\section*{Quartic Stoner coefficient and the Wohlfarth--Rhodes criterion}

\subsection*{1. Premises and conventions}

I work at zero temperature with one band whose shape does not change when the spins polarise. All energies are per unit cell. $N(E)$ is the density of states per spin and per cell; it is positive and smooth near the Fermi level $E_F$ of the unpolarised state. Written without an argument, $N$, $N'$ and $N''$ are the density of states and its first two energy derivatives at $E_F$.

The polarisation is uniform and collinear. With $n_+$ and $n_-$ electrons of the two spins per cell,
\begin{equation}
n=n_++n_-,\qquad m=n_+-n_-,\qquad n_\pm=\frac{n\pm m}{2}.
\label{occ}
\end{equation}
I hold $n$ fixed. The magnetic moment comes from spin alone with $g=2$, so it is $m\mu_B$ per cell. The mean-field interaction energy is $I n_+n_-$, with $I$ independent of $m$. From \eqref{occ},
\begin{equation}
I n_+n_-=\frac{I n^2}{4}-\frac{I m^2}{4},
\label{int}
\end{equation}
so the interaction contributes to the $m^2$ term and to no higher power of $m$. The quartic term must come from the band energy.

\subsection*{2. Band energy of one spin species}

Let $G(\nu)$ be the band energy of one spin species holding $\nu$ electrons, filled up to the level $\mu(\nu)$:
\begin{equation}
\nu=\int^{\mu}N(E)\,dE,\qquad G=\int^{\mu}E\,N(E)\,dE .
\end{equation}
Both integrals start at the bottom of the band. Raising $\mu$ by $d\mu$ gives $d\nu=N(\mu)\,d\mu$ and $dG=\mu N(\mu)\,d\mu$. Dividing the two,
\begin{equation}
\frac{dG}{d\nu}=\mu,\qquad \frac{d\mu}{d\nu}=\frac{1}{N(\mu)} .
\end{equation}
Each further derivative with respect to $\nu$ is therefore a derivative with respect to $\mu$, divided by $N(\mu)$. At $\nu=n/2$, where $\mu=E_F$, I get
\begin{equation}
G''=\frac1N,\qquad
G'''=\frac1N\,\frac{d}{dE}\frac1N=-\frac{N'}{N^3},
\end{equation}
and once more
\begin{equation}
G''''=\frac1N\,\frac{d}{dE}\left(-\frac{N'}{N^3}\right)
=\frac1N\left(-\frac{N''}{N^3}+\frac{3N'^2}{N^4}\right)
=\frac{3N'^2-NN''}{N^5}.
\label{g4}
\end{equation}
Primes on $G$ are derivatives with respect to $\nu$; primes on $N$ are derivatives with respect to energy.

\subsection*{3. Total energy to fourth order}

The total band energy is
\begin{equation}
T(m)=G\!\left(\frac{n+m}{2}\right)+G\!\left(\frac{n-m}{2}\right).
\end{equation}
It is even in $m$, so the odd Taylor terms of the two pieces cancel and the even ones double:
\begin{equation}
T(m)-T(0)=\frac{2}{2!}\,G''\left(\frac m2\right)^2+\frac{2}{4!}\,G''''\left(\frac m2\right)^4+O(m^6)
=\frac{m^2}{4N}+\frac{G''''}{3\cdot 64}\,m^4+O(m^6).
\end{equation}
I insert \eqref{g4} and add the interaction from \eqref{int}. With $E(m)$ the total energy,
\begin{equation}
E(m)-E(0)=a\,m^2+b\,m^4+O(m^6),
\label{landau}
\end{equation}
\begin{equation}
a=\frac{1-IN}{4N},\qquad
b=\frac{1}{64N^3}\left[\left(\frac{N'}{N}\right)^2-\frac{N''}{3N}\right].
\label{ab}
\end{equation}
The coefficient $a$ changes sign at $IN=1$, the Stoner condition. The coefficient $b$ does not contain $I$. Multiplying the bracket by $3N^2>0$ gives the criterion
\begin{equation}
b<0\quad\Longleftrightarrow\quad N N''>3N'^2\quad\text{at }E_F .
\label{crit}
\end{equation}

\subsection*{4. Second route, through the Fermi-level shift}

I repeat the calculation with the two filling levels as variables, because this shows where the term in $N'^2$ comes from. Let
\begin{equation}
\mu_\pm=E_F+s\pm\delta .
\end{equation}
Here $2\delta$ is the splitting of the filling levels and $s$ the shift of their mean. Expanding $N(E)$ about $E_F$ and integrating, the condition that $n$ is unchanged reads
\begin{equation}
0=2Ns+N'(s^2+\delta^2)+\frac{N''}{3}(s^3+3s\delta^2)+\dots
\end{equation}
The condition is unchanged under $\delta\to-\delta$, so $s$ is even in $\delta$. Its leading term is
\begin{equation}
s=-\frac{N'}{2N}\,\delta^2+O(\delta^4).
\label{shift}
\end{equation}
The difference of the two occupations is
\begin{equation}
m=2N\delta+2N's\delta+\frac{N''}{3}\delta^3+O(\delta^5)
=2N\delta+\left(\frac{N''}{3}-\frac{N'^2}{N}\right)\delta^3+O(\delta^5).
\label{mdelta}
\end{equation}
Inverting this series to third order,
\begin{equation}
\delta=\frac{m}{2N}+\frac{1}{2N}\left(\frac{N'^2}{N}-\frac{N''}{3}\right)\left(\frac{m}{2N}\right)^3+O(m^5).
\end{equation}
At fixed $n$ a change $dm$ moves $dm/2$ electrons from the level $\mu_-$ to the level $\mu_+$. This costs
\begin{equation}
dT=\frac{\mu_+-\mu_-}{2}\,dm=\delta\,dm .
\end{equation}
Integrating $\delta$ from $0$ to $m$ gives
\begin{equation}
T(m)-T(0)=\frac{m^2}{4N}+\frac{1}{64N^4}\left(\frac{N'^2}{N}-\frac{N''}{3}\right)m^4+O(m^6),
\end{equation}
which is the band part of \eqref{ab}. Setting $s=0$ in \eqref{mdelta} would remove the term $-N'^2/N$. The positive contribution to $b$ is thus due to the shift \eqref{shift}, which fixed electron number imposes.

\subsection*{5. What a negative quartic coefficient implies}

A negative $b$ makes the truncated series \eqref{landau} unbounded below, so I argue with the full energy. Let $M$ be the largest $m$ that the band allows at the given $n$, and take $T(m)$ to be continuous on $0\le m\le M$. I define
\begin{equation}
K(m)=\frac{4\,[T(m)-T(0)]}{m^2},\qquad
E(m)-E(0)=\frac{m^2}{4}\,[K(m)-I].
\label{K}
\end{equation}
$K(m)$ is the interaction strength at which the state with polarisation $m$ has the same energy as the unpolarised one. From \eqref{landau},
\begin{equation}
K(m)=\frac1N+4b\,m^2+O(m^4),\qquad K(0)\equiv\frac1N .
\end{equation}

\textbf{First-order onset.} Let $b<0$. Then $K$ drops below $1/N$ at small $m$. Its minimum $I_1$ on $[0,M]$ satisfies $I_1<1/N$ and is reached at some $m_1>0$. For $I<I_1$ the bracket in \eqref{K} is positive for every $m>0$, and the ground state is unpolarised. For $I>I_1$ the state $m_1$ lies below it. By continuity there is an $m_*>0$ such that $K(m)$ exceeds the midpoint of $I_1$ and $1/N$ for all $m<m_*$. As long as $I$ lies between $I_1$ and this midpoint, no state with $0<m<m_*$ can be the ground state. The moment therefore jumps from zero to at least $m_*$ as $I$ passes $I_1$, while $a$ is still positive.

\textbf{Metamagnetism.} Now I keep $I$ slightly below $I_1$ and apply a field $B$ along the moment of the $+$ spins. The field acts on the spins only, so I minimise $E(m)-\mu_BBm$. At $I=I_1$ the energies at $0$ and $m_1$ are equal, and a state $m_0$ with $0<m_0<m_*$ and $m_0<m_1$ lies above both. For $I$ close enough to $I_1$ it still lies above the chord:
\begin{equation}
E(m_0)>\left(1-\frac{m_0}{m_1}\right)E(0)+\frac{m_0}{m_1}\,E(m_1).
\end{equation}
Adding the linear term $-\mu_BBm$ to $E$ preserves this inequality. In every field, then, at least one of the states $0$ and $m_1$ has lower energy than $m_0$, and the same holds in a small interval around $m_0$. The minimising $m$ is $0$ at $B=0$ and tends to $M>m_0$ as $B\to\infty$. It must jump across the interval, which is a metamagnetic transition.

If $b>0$, $K$ rises from $1/N$ near $m=0$. The sign of $b$ alone then leaves open what $K$ does at larger $m$.

\subsection*{6. Power-law band edges}

I take
\begin{equation}
N(E)=A\,E^{p},\qquad E>0,\quad p>-1,
\label{power}
\end{equation}
with energies counted from the band edge. The condition $p>-1$ keeps the number of electrons finite. I assume that the power law holds up to the highest level filled at full polarisation, so that $M=n$. At $E_F$,
\begin{equation}
N'=\frac{pN}{E_F},\qquad N''=\frac{p(p-1)N}{E_F^2},
\end{equation}
and therefore
\begin{equation}
NN''-3N'^2=\frac{N^2}{E_F^2}\left[p(p-1)-3p^2\right]=-\frac{N^2}{E_F^2}\,p(2p+1),
\qquad
b=\frac{p(2p+1)}{3\cdot 64\,N^3E_F^2}.
\label{bp}
\end{equation}
The criterion \eqref{crit} is met for
\begin{equation}
-\tfrac12<p<0 .
\label{window}
\end{equation}

For an isotropic edge $E\propto k^{\sigma}$ in $d$ dimensions the number of states below $E$ grows as $k^d\propto E^{d/\sigma}$, so $p=d/\sigma-1$. This gives:
\begin{itemize}
\item $d=1$, $\sigma=2$: $p=-1/2$ and $b=0$;
\item $d=2$, $\sigma=2$: $p=0$ and $b=0$;
\item $d=3$, $\sigma=2$: $p=1/2$ and $b>0$;
\item $d=3$, $\sigma=4$: $p=-1/4$ and $b<0$.
\end{itemize}
The parabolic edges in one and two dimensions sit on the two ends of the window \eqref{window}. The quartic edge in three dimensions lies inside it.

\subsection*{7. The full energy of a power-law band}

For \eqref{power} I can go beyond fourth order. Let $r=1/(p+1)$ and $\zeta=m/n$. The number of electrons of one spin grows as $\mu^{1/r}$, so
\begin{equation}
\mu_\pm=E_F(1\pm\zeta)^r,\qquad N=\frac{n}{2rE_F}.
\label{nf}
\end{equation}
Integrating $\mu$ over the occupation of each spin and writing $J=IN$, I find for the energy in units of $nE_F/2$
\begin{equation}
w(\zeta)=\frac{E(m)-E(0)}{nE_F/2}
=\frac{(1+\zeta)^{r+1}+(1-\zeta)^{r+1}-2}{r+1}-rJ\zeta^2 .
\label{w}
\end{equation}
The interaction term follows from $In^2\zeta^2/4$ with $n=2rNE_F$. The binomial series gives
\begin{equation}
w(\zeta)=r(1-J)\zeta^2+\sum_{k\ge2}c_k\zeta^{2k},\qquad
c_k=\frac{2r(r-1)(r-2)\cdots(r-2k+2)}{(2k)!}.
\end{equation}
The first quartic coefficient is $c_2=r(r-1)(r-2)/12$. For $0<r<3$ the factors after $(r-2)$ are negative and even in number, so each $c_k$ has the sign of $(r-1)(r-2)$ or vanishes with it. Three cases follow.

For $r=2$ and $r=1$, the parabolic edges in one and two dimensions, all $c_k$ vanish and $w=r(1-J)\zeta^2$. At $J=1$ every polarisation has the same energy. For $J<1$ the energy is a convex parabola, so $m$ grows linearly with field up to saturation and there is no metamagnetic jump.

For $r=2/3$, the parabolic edge in three dimensions, all $c_k$ are positive. The ground state is unpolarised up to $J=1$ and the moment grows continuously from zero beyond it.

For $1<r<2$, which is the window \eqref{window}, all $c_k$ are negative and $w/\zeta^2$ falls steadily up to $\zeta=1$. The minimum of $K$ is thus at full polarisation. Setting $w(1)=0$ gives the first-order onset
\begin{equation}
J_1=I_1N=\frac{2^{r+1}-2}{r(r+1)} .
\label{J1}
\end{equation}

In three dimensions the quartic edge ($r=4/3$) makes $NK(m)$ fall with polarisation, whereas the parabolic edge ($r=2/3$) makes it rise; the parabolic edges in one and two dimensions keep it at 1. The figure shows this reduced interaction strength, at which the polarised and unpolarised states have equal energy, against $\zeta$ at fixed $n$ and $E_F$. The curve for the quartic edge reaches its minimum $J_1=$ 0.977 at full polarisation, below the Stoner value.

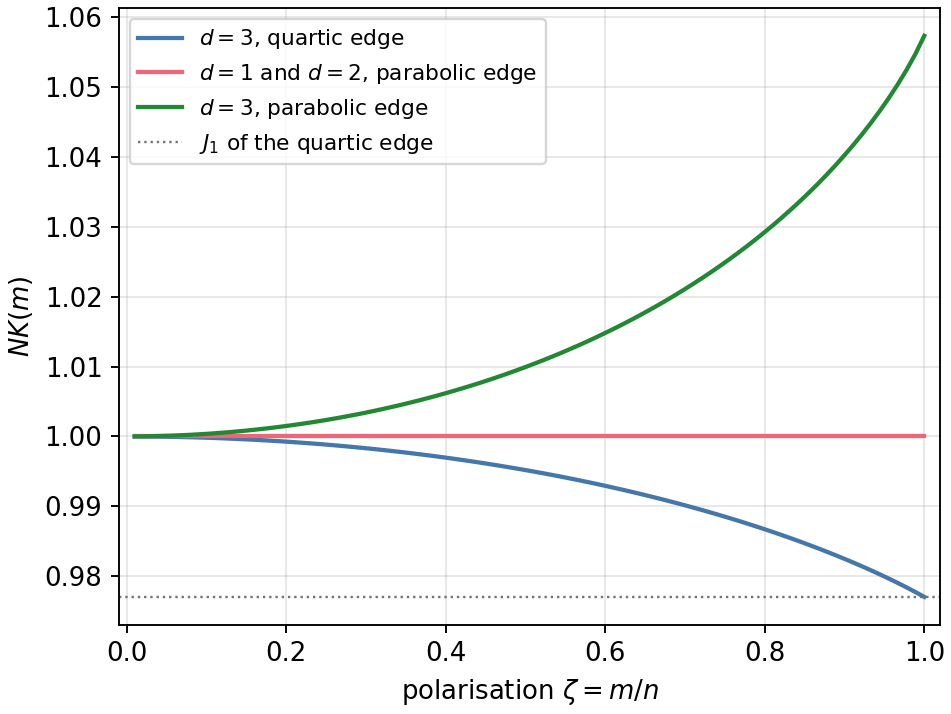

For the jump in a field I minimise $w(\zeta)-h\zeta$ with $h=2\mu_BB/E_F$. The slope and curvature are
\begin{equation}
w'=(1+\zeta)^r-(1-\zeta)^r-2rJ\zeta,\qquad
w''=r\left[(1+\zeta)^{r-1}+(1-\zeta)^{r-1}-2J\right].
\end{equation}
For $1<r<2$ the curvature falls with $\zeta$, from $2r(1-J)$ to $r(2^{r-1}-2J)$. If $2^{r-2}<J<J_1<1$, it changes sign once, at some $\zeta_i$. An interior minimum must then lie at $\zeta<\zeta_i$, where $h=w'(\zeta)$, and its rival is $\zeta=1$. The rival lies higher by
\begin{equation}
D(\zeta)=w(1)-w(\zeta)-(1-\zeta)\,w'(\zeta).
\end{equation}
Here $D(0)=w(1)=r(J_1-J)>0$, and $D'=-(1-\zeta)w''<0$ below $\zeta_i$. Also $D(\zeta_i)<0$, because $w$ runs below its tangent beyond $\zeta_i$. There is therefore one root $\zeta_1$, and the jump from $\zeta_1$ to full polarisation occurs at
\begin{equation}
D(\zeta_1)=0,\qquad B_1=\frac{E_F}{2\mu_B}\,w'(\zeta_1).
\label{jump}
\end{equation}

\subsection*{8. Numerical illustration}

I take a model crystal with the quartic edge in three dimensions, so $p=-1/4$ and $r=4/3$. The assumed parameters are $n=$ 0.2 electrons per cell, $E_F=$ 20 meV and $I=$ 0.25 eV. From \eqref{nf}, $N=$ 3.75 states per eV, spin and cell, and $J=$ 0.9375.

The coefficients \eqref{ab} and \eqref{bp} are $a=$ 4.17 meV and $b=$ −30.9 meV. The quadratic term is positive and the quartic one negative. Equation \eqref{J1} gives $J_1=$ 0.977, so at this filling the unpolarised state loses its place as ground state at $I_1=$ 0.2605 eV, below the Stoner value $1/N=$ 0.2667 eV. The assumed $I$ is smaller than both, and the model is unpolarised in zero field.

With $J$ between $2^{r-2}=$ 0.630 and $J_1$, equation \eqref{jump} applies and gives $\zeta_1=$ 0.466 and $B_1=$ 11.6 T. As the field rises to $B_1$, the moment grows continuously to 0.0931 $\mu_B$ per cell, and there it jumps to the saturated value of 0.2 $\mu_B$.